\section*{Particle content of a composite deposit fed by sedimentation: comments on an inverse problem}

\paragraph{The relation and its premises.}
Rigid spheres of radius $a$ and density $\rho_p$ settle through a plating bath of density $\rho_l<\rho_p$ and viscosity $\mu$ onto a horizontal cathode that faces upward. They fill a volume fraction $f_b$ of the bath and a volume fraction $f$ of the deposit. The relation to be derived and then inverted is
\begin{equation}\label{eq:main}
\frac{f}{1-f}=\frac{v_s f_b}{v_m},\qquad
v_s=\frac{2\,\Delta\rho\,g a^2}{9\mu},\qquad
v_m=\eta v_0,\qquad v_0=\frac{iV_m}{nF}.
\end{equation}
Here $\Delta\rho=\rho_p-\rho_l$, $g$ is the gravitational acceleration, $V_m$ the molar volume of the metal, $n$ the number of electrons per deposited atom and $F$ the Faraday constant. The current density $i$ is the magnitude of the cathodic current divided by the whole projected area, including the part covered by spheres. The current efficiency $\eta$ is the share of that current which deposits metal.

The premises are these. The bath is dilute, $f_b\ll1$, and the spheres move independently in creeping flow. There is no convection, gravity is the sole external force on the spheres, and their concentration is uniform far above the cathode. Every sphere that reaches the cathode is retained. The deposit contains neither pores nor liquid, and the discharge of ions leaves the volume of the liquid unchanged. Growth is steady and uniform over the cathode, the ion supply sustains the imposed current, and $\eta$ is independent of $i$.

\paragraph{The problem.}
A model of tungsten carbide powder in a cobalt bath has $n=2$ and the assumed parameters $\rho_p=15600$~kg/m$^3$, $\rho_l=1200$~kg/m$^3$, $\mu=0.0015$~Pa\,s and $V_m=6.6$~cm$^3$/mol. All results below belong to this model. Four runs, each of duration $t=7200$~s, start from a uniform suspension with $f_b=0.0002$ and depth $H=100$~mm, at $T=320$~K and $g=9.81$~m/s$^2$. The readings of $f$ and of the deposit thickness $h$ are made up for the exercise and rounded as data are.

\begin{center}
\begin{tabular}{cccc}
run & $i$ (A/m$^2$) & $f$ & $h$ ($\mu$m)\\ \hline
1 & 100 & 0.277 & 30.1\\
2 & 150 & 0.197 & 41.3\\
3 & 250 & 0.134 & 61.2\\
4 & 400 & 0.083 & 93.6
\end{tabular}
\end{center}

Each $f$ has the absolute standard error $\sigma_f=0.004$ and each $h$ the relative standard error $s=0.02$. These errors are independent and Gaussian, and $i$, $t$ and $g$ are taken as free of error. The unknowns are $a$ and $\eta$, with their standard errors.

\paragraph{On the factor 2/9.}
A sphere moving steadily relative to the liquid has its weight less buoyancy balanced by the drag of Stokes' law, which holds for a no-slip sphere at small Reynolds number far from walls:
\begin{equation}\label{eq:force}
\tfrac43\pi a^3\,\Delta\rho\,g=6\pi\mu a v_s .
\end{equation}
Division by $6\pi\mu a$ gives the $v_s$ of Eq.~\eqref{eq:main}. It is a speed relative to the liquid, and $a$ is the radius, not the diameter.

\paragraph{On the motion of the growth front.}
The front rises while the spheres fall, but its speed is not to be added to $v_s$. No liquid enters the deposit, so the incompressible liquid is lifted with the front and has no mean vertical velocity in the frame of the front. In that frame the spheres far above the cathode descend at $v_s$, and the particle volume crossing unit area in unit time is
\begin{equation}\label{eq:flux}
J=f_b v_s .
\end{equation}

\paragraph{On what happens close to the cathode.}
In a steady state spheres do not accumulate between two planes that move with the front, so the same $J$ crosses both. Wall drag and Brownian motion can therefore change the concentration near the cathode, while the flux keeps its far value \eqref{eq:flux}. As an explicit case take a constant mobility and the Stokes--Einstein diffusivity $D=k_BT/(6\pi\mu a)$, with $k_B$ the Boltzmann constant. Let $\phi(z)$ be the local volume fraction at height $z$ above the plane of capture. The downward flux is $v_s\phi+D\,d\phi/dz$, and it is constant, with $\phi(0)=0$ and $\phi(\infty)=f_b$, for
\begin{equation}\label{eq:profile}
\phi=f_b\left(1-e^{-z/\ell}\right),\qquad
\ell=\frac{D}{v_s}=\frac{3k_BT}{4\pi a^3\Delta\rho\,g}.
\end{equation}
Substitution returns the flux $f_bv_s$, whatever the value of $D$. An initially uniform bath sets up this profile by giving the cathode the extra volume $\int_0^\infty(f_b-\phi)\,dz=f_b\ell$ per unit area, a fraction $\ell/(v_st)$ of the steady delivery $Jt$.

\paragraph{On the denominator $1-f$.}
By Faraday's law the metal volume laid down per unit area and time is $v_m$. This is less than the speed of the front, because the spheres add volume too. After a time $t$ the two contributions are
\begin{equation}\label{eq:balance}
fh=f_bv_st,\qquad (1-f)h=\eta v_0t .
\end{equation}
Their ratio is Eq.~\eqref{eq:main}, whose left side is thus the ratio of particle volume to metal volume. Solving that ratio for $f$, and adding the two equations, gives the forward model
\begin{equation}\label{eq:forward}
f=\frac{i_*}{i+i_*},\qquad h=(f_bv_s+\eta v_0)\,t,\qquad
i_*=\frac{nFf_bv_s}{\eta V_m}.
\end{equation}

\paragraph{On why composition does not suffice.}
The curve $f(i)$ contains the unknowns through the single quantity $i_*\propto a^2/\eta$. Multiplying $a^2$ and $\eta$ by a common factor leaves every $f$ unchanged, so further composition readings cannot separate them. The same operation multiplies $h$ by that factor. With the thickness, each run yields both unknowns from Eq.~\eqref{eq:balance}:
\begin{equation}\label{eq:invert}
v_s=\frac{fh}{f_bt},\qquad \eta=\frac{(1-f)h}{v_0t}.
\end{equation}

\paragraph{On the errors of one run.}
Put $u=\ln(v_s/v_{\rm ref})$ and $w=\ln\eta$, where $v_{\rm ref}=1~\mu$m/s fixes the unit. A small error in $u$ or $w$ is a relative error in $v_s$ or $\eta$. Let $\delta$ denote the value used minus the true value, and work to first order in the errors. Differentiating Eq.~\eqref{eq:invert} gives
\begin{equation}\label{eq:diff}
\delta u=\frac{\delta f}{f}+\frac{\delta h}{h},\qquad
\delta w=-\frac{\delta f}{1-f}+\frac{\delta h}{h}.
\end{equation}
A thickness error moves the two estimates in the same direction, and a composition error moves them in opposite directions. Averaging the products of these expressions gives the covariance matrix of $(u,w)$:
\begin{equation}\label{eq:cov}
C=\begin{pmatrix}
s^2+\dfrac{\sigma_f^2}{f^2} & s^2-\dfrac{\sigma_f^2}{f(1-f)}\\[2ex]
s^2-\dfrac{\sigma_f^2}{f(1-f)} & s^2+\dfrac{\sigma_f^2}{(1-f)^2}
\end{pmatrix}.
\end{equation}
Equation~\eqref{eq:invert} and the square roots of the diagonal entries of $C$ give the following values.

\begin{center}
\begin{tabular}{ccccc}
run & $v_s$ ($\mu$m/s) & error (percent) & $\eta$ & error (percent)\\ \hline
1 & 5.79 & 2.5 & 0.884 & 2.1\\
2 & 5.65 & 2.9 & 0.898 & 2.1\\
3 & 5.70 & 3.6 & 0.861 & 2.1\\
4 & 5.39 & 5.2 & 0.871 & 2.0
\end{tabular}
\end{center}

The relative error of $v_s$ grows with the current, because more metal dilutes the same particle volume and $\sigma_f/f$ rises.

\paragraph{On combining the runs.}
The weight of a run is the matrix $W=C^{-1}$. Solving Eq.~\eqref{eq:diff} for the errors of the readings gives $\delta f=f(1-f)(\delta u-\delta w)$ and $\delta h/h=f\,\delta u+(1-f)\,\delta w$. The sum $(\delta f/\sigma_f)^2+(\delta h/sh)^2$ is then a quadratic form in $(\delta u,\delta w)$ with the matrix
\begin{equation}\label{eq:weight}
W=\frac{f^2(1-f)^2}{\sigma_f^2}\begin{pmatrix}1&-1\\-1&1\end{pmatrix}
+\frac{1}{s^2}\begin{pmatrix}f^2&f(1-f)\\f(1-f)&(1-f)^2\end{pmatrix}.
\end{equation}
Let $\theta_j$ be the column $(u,w)$ from run $j$, and evaluate $W_j$ at the reading of $f$ in that run. Setting the gradient of $\chi^2=\sum_j(\theta_j-\theta)^{\mathsf T}W_j(\theta_j-\theta)$ to zero gives
\begin{equation}\label{eq:fit}
\hat\theta=K\sum_jW_j\theta_j,\qquad K=\Bigl(\sum_jW_j\Bigr)^{-1}.
\end{equation}
The runs are independent, so the covariance of $\hat\theta$ is $K\bigl(\sum_jW_jC_jW_j\bigr)K=K$. With the errors of the readings alone, the result is
\begin{equation}\label{eq:result}
v_s=(5.68\pm0.09)~\mu\mathrm{m/s},\qquad
\eta=0.878\pm0.009,
\end{equation}
and the correlation coefficient is $K_{uw}/\sqrt{K_{uu}K_{ww}}=0.47$.

Eight readings and two parameters leave six degrees of freedom, for which the minimum of $\chi^2$ has mean 6 and standard deviation $\sqrt{12}$. The value found, $4.7$, lies within one standard deviation of the mean. The readings are thus consistent with one settling speed and one efficiency at all four currents.

\paragraph{On errors that repetition does not reduce.}
Equation~\eqref{eq:force} converts the speed into a radius:
\begin{equation}\label{eq:radius}
a=\sqrt{\frac{9\mu v_s}{2\,\Delta\rho\,g}} .
\end{equation}
An error in $f_b$ shifts $u$ by $-\delta\ln f_b$ in every run, and an error in $V_m$ shifts $w$ by $-\delta\ln V_m$ in every run. Since $K\sum_jW_j$ is the unit matrix, a common shift passes undiminished into $\hat\theta$ and leaves the minimum of $\chi^2$ unchanged. The quality of the fit cannot reveal it. With $\delta\hat u$ and $\delta\hat w$ now denoting the parts due to the readings,
\begin{equation}\label{eq:shared}
\begin{aligned}
\delta\ln a&=\tfrac12\left(\delta\hat u-\delta\ln f_b+\delta\ln\mu-\delta\ln\Delta\rho\right),\\
\delta\ln\eta&=\delta\hat w-\delta\ln V_m .
\end{aligned}
\end{equation}
Assume independent relative standard errors $s_b=0.05$, $s_\mu=0.03$, $s_\rho=0.02$ and $s_V=0.01$ for $f_b$, $\mu$, $\Delta\rho$ and $V_m$. Then
\begin{equation}\label{eq:budget}
\frac{\sigma_a}{a}=\frac12\sqrt{K_{uu}+s_b^2+s_\mu^2+s_\rho^2},\qquad
\frac{\sigma_\eta}{\eta}=\sqrt{K_{ww}+s_V^2},
\end{equation}
and the solution of the problem is
\begin{equation}\label{eq:answer}
a=(0.521\pm0.017)~\mu\mathrm{m},\qquad
\eta=0.878\pm0.013.
\end{equation}
The diameter is $1.04~\mu$m. The readings contribute $5.7$ percent of the variance of $a$, and the largest contribution comes from $f_b$. Repeating the runs without limit would send $K$ to zero and lower the relative error of $a$ from $3.17$ to $3.08$ percent.

\paragraph{On predicting another deposit.}
For the same bath the errors of $f_b$ and $V_m$ cancel in $i_*$, because the inferred $v_s$ is proportional to $1/f_b$ and the inferred $\eta$ to $1/V_m$. The viscosity and the densities do not enter. Hence $\delta\ln i_*=\delta\hat u-\delta\hat w$, and Eq.~\eqref{eq:forward} gives the standard error of a predicted fraction as
\begin{equation}\label{eq:predict}
\sigma_{\rm pred}=f(1-f)\sqrt{K_{uu}+K_{ww}-2K_{uw}} .
\end{equation}
The fit yields $i_*=(37.8\pm0.5)$~A/m$^2$, so a run at $200$~A/m$^2$ should give $f=0.1590\pm0.0018$. Omitting $K_{uw}$, which is positive here, would overstate this error as $0.0024$.

\paragraph{On which radius has been found.}
If the radii are distributed, each size settles at its own speed and holds a share of $f_b$ proportional to its number times $a^3$. Take for this case a bath of unlimited depth, so that the supply of every size lasts and Eq.~\eqref{eq:flux} holds for each size throughout a run. Summing it over sizes replaces $a^2$ by
\begin{equation}\label{eq:poly}
a_{\rm eff}^2=\frac{\langle a^5\rangle}{\langle a^3\rangle},
\end{equation}
where the brackets are number averages in the bath. If $\ln a$ is normally distributed with mean $\ln a_0$ and standard deviation $\sigma$, the moments are $\langle a^m\rangle=a_0^m e^{m^2\sigma^2/2}$, so that $a_{\rm eff}=a_0e^{4\sigma^2}$. In such a bath, pairs $(a_0,\sigma)$ with the same $a_{\rm eff}$ give the same $f$ and $h$, so these two quantities do not determine the width. Under the same premise, an assumed $\sigma=0.25$ turns the radius in Eq.~\eqref{eq:answer} into a median $a_0=0.406~\mu$m, a shift larger than $\sigma_a$.

\paragraph{On the premises, checked with the solution.}
For equal spheres of the inferred radius, the Reynolds number $2a\rho_lv_s/\mu=4.7 \times 10^{-6}$ is far below one, as Stokes' law requires. The top of the suspension sinks by $v_st=41$~mm during a run, less than $H$, so the supply of spheres lasts. The length in Eq.~\eqref{eq:profile} is $\ell=53$~nm, and the extra delivery at the start is a fraction $1.3 \times 10^{-6}$ of the total.

Retention of every sphere also needs room in the deposit. By the Kepler--Hales theorem equal spheres fill at most the fraction $\pi/\sqrt{18}$ of space, so steady growth according to Eq.~\eqref{eq:forward} requires
\begin{equation}\label{eq:limit}
i\ge i_*\left(\frac{\sqrt{18}}{\pi}-1\right)=13.3~\mathrm{A/m^2}.
\end{equation}
Below this current density the metal volume cannot fill the gaps between the arriving spheres. All four runs lie above it.

The particle fraction $f$ of Eq.~\eqref{eq:forward} is plotted against the current density for the fitted $i_*=37.8$~A/m$^2$, together with the four readings, which follow the curve to about $\sigma_f$. As the current falls, less metal dilutes the same flux of spheres, and the curve reaches the packing limit $\pi/\sqrt{18}$ at $i=13.3$~A/m$^2$, to the left of which it describes no possible deposit. The largest reading, $f=0.277$, is well below that limit.

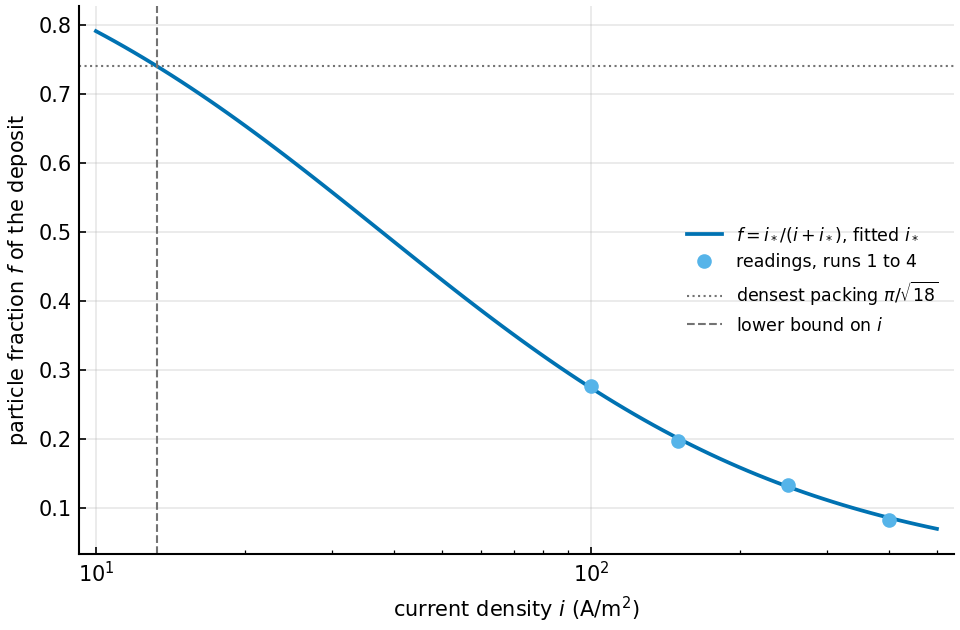

